I examine one assumption behind the partial-capacitance permittivity of a coplanar line: the magnetic walls on the dielectric surfaces.

The line is quasi-static, with perfect conductors of zero thickness in the plane y = 0: a strip |x| < a at unit potential and grounds |x| > b. A lossless, non-magnetic membrane of permittivity εᵣ = 1 + χ > 1 fills −h < y < 0, with vacuum elsewhere. Capacitances are per length in units of ε₀. K(k) is the complete elliptic integral of the first kind with modulus k, k′ = √(1 − k²) and z = x + iy.

Where the walls enter

By Dirichlet's principle, the capacitance C is the minimum, at fixed electrode potentials, of

∫(all space) |∇φ|² dx dy + χ ∫(membrane) |∇φ|² dx dy.

Minimising the first integral alone gives the vacuum potential φ₀ and C₀ = 4[K(k₀)/K(k₀′)], with k₀ = a/b. Minimising the second alone makes the normal field vanish on the bare dielectric surfaces: these are the magnetic walls. The map sinh(πz/2h) turns the membrane into a half-plane with a slit on the symmetry line, which no flux crosses, and so gives C₁ = 2[K(k₁)/K(k₁′)], with k₁ = sinh(πa/2h)/sinh(πb/2h). Adding the minima and dividing by C₀,

ε_pc = 1 + χC₁/C₀ = 1 + (χ/2)[K(k₁)/K(k₁′)][K(k₀′)/K(k₀)].

Separate minima cannot add to more than the joint minimum, so ε_pc is a lower bound on ε_eff = C/C₀.

The first correction

Without the walls, both integrals share one potential. The first is stationary at φ₀, so ε_eff = 1 + χp(h) + O(χ²), where p(h) is the fraction of the vacuum field energy in −h < y < 0. The first correction is

δ = χ[p(h) − C₁/C₀].

The Schwarz–Christoffel map gives |∇φ₀|² = b²/[K(k₀′)² |z² − a²| |z² − b²|]. For |y| ≪ a and |y| ≪ b − a, I integrate by partial fractions and match to the inverse-distance peak at each edge. With r = (b − a)/(b + a),

∫ dx/(|z² − a²| |z² − b²|) ≈ 2[ln(4ar/|y|)/a + ln(4br/|y|)/b]/(b² − a²).

Integrating over the depth of a thin membrane,

p(h) ≈ 2b²h [(1 + ln(4ar/h))/a + (1 + ln(4br/h))/b]/[C₀K(k₀′)²(b² − a²)].

In the same limit K(k₁) ≈ π/2 and K(k₁′) ≈ ln(4/k₁), so C₁ ≈ 2h/[b − a + (4h/π) ln 2]. The walls lose the logarithm of h that the metal edges produce.

Bounds at finite χ

For a Fourier component of wavenumber q > 0, set u = exp(−2qh) and β = χ/(εᵣ + 1). Matching at y = −h makes the membrane potential proportional to exp(qy) + βu exp(−qy). The charge per unit potential on y = 0 is then its vacuum value times

G = ½[1 + εᵣ(1 − βu)/(1 + βu)].

Let ⟨ ⟩ average over the vacuum energy spectrum, so that ⟨1 − uⁿ⟩ = 2p(nh). Thomson's principle with the vacuum charges and Dirichlet's with the vacuum potential on y = 0 give 1/⟨1/G⟩ ≤ ε_eff ≤ ⟨G⟩. Expanding in u, with sums over n ≥ 1,

⟨G⟩ = 1 + χ(1 + β) Σ (−β)ⁿ⁻¹ p(nh),

⟨1/G⟩ = 1 − 2β(1 − β²) Σ β²ⁿ⁻² p(nh).

Size on the membrane

I model a silicon nitride membrane of h = 1 µm with assumed values εᵣ = 7, a = 100 µm and b = 200 µm; the results are the model's. The thin-membrane forms give ε_pc = 1.038 and δ = 0.063. Used in the sums, they give

1.050 ≤ ε_eff ≤ 1.066.

The full correction therefore lies between 0.012 and 0.028; at this χ the linear term δ overstates it more than twofold. The membrane's contribution ε_eff − 1 is 32% to 73% larger than the walls allow. Phase velocity and impedance scale as 1/√ε_eff, so the walls make both too high by 0.6% to 1.3%.

The permittivity εᵣ is varied in the plot, which compares the two bounds on ε_eff with ε_pc and ε_pc + δ, all in their thin-membrane forms at h = 1 µm, a = 100 µm and b = 200 µm. At small χ the bounds close on the first-order line ε_pc + δ, but as χ grows they separate and both fall well below it. The magnetic-wall value ε_pc stays below even the lower bound over the whole range shown.

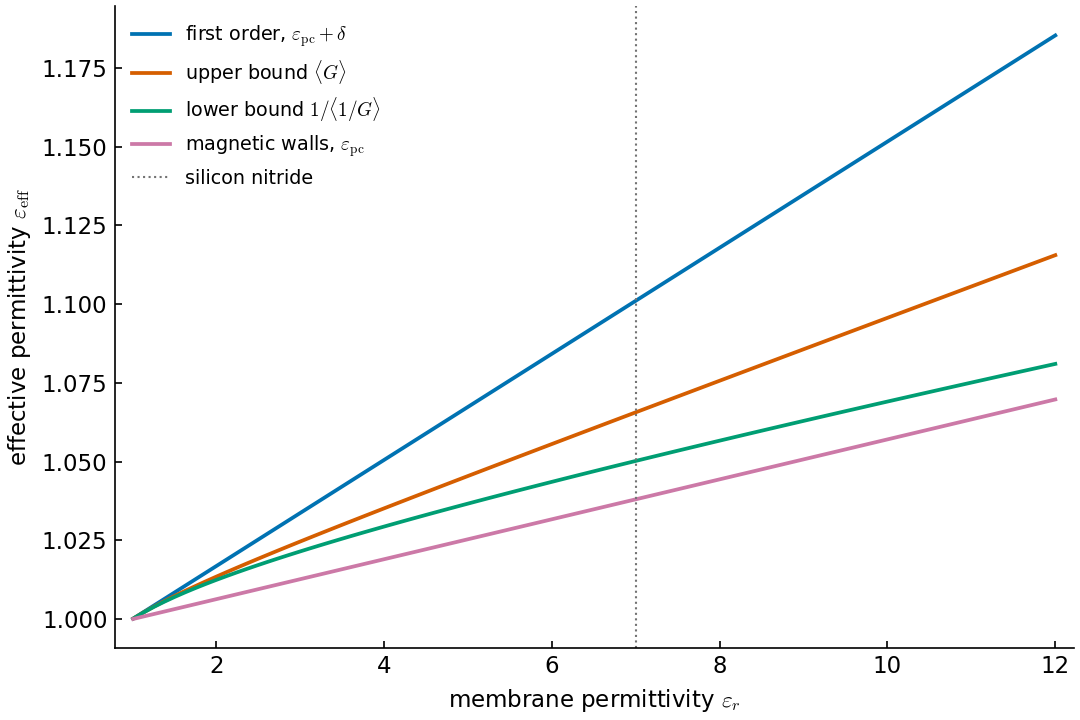

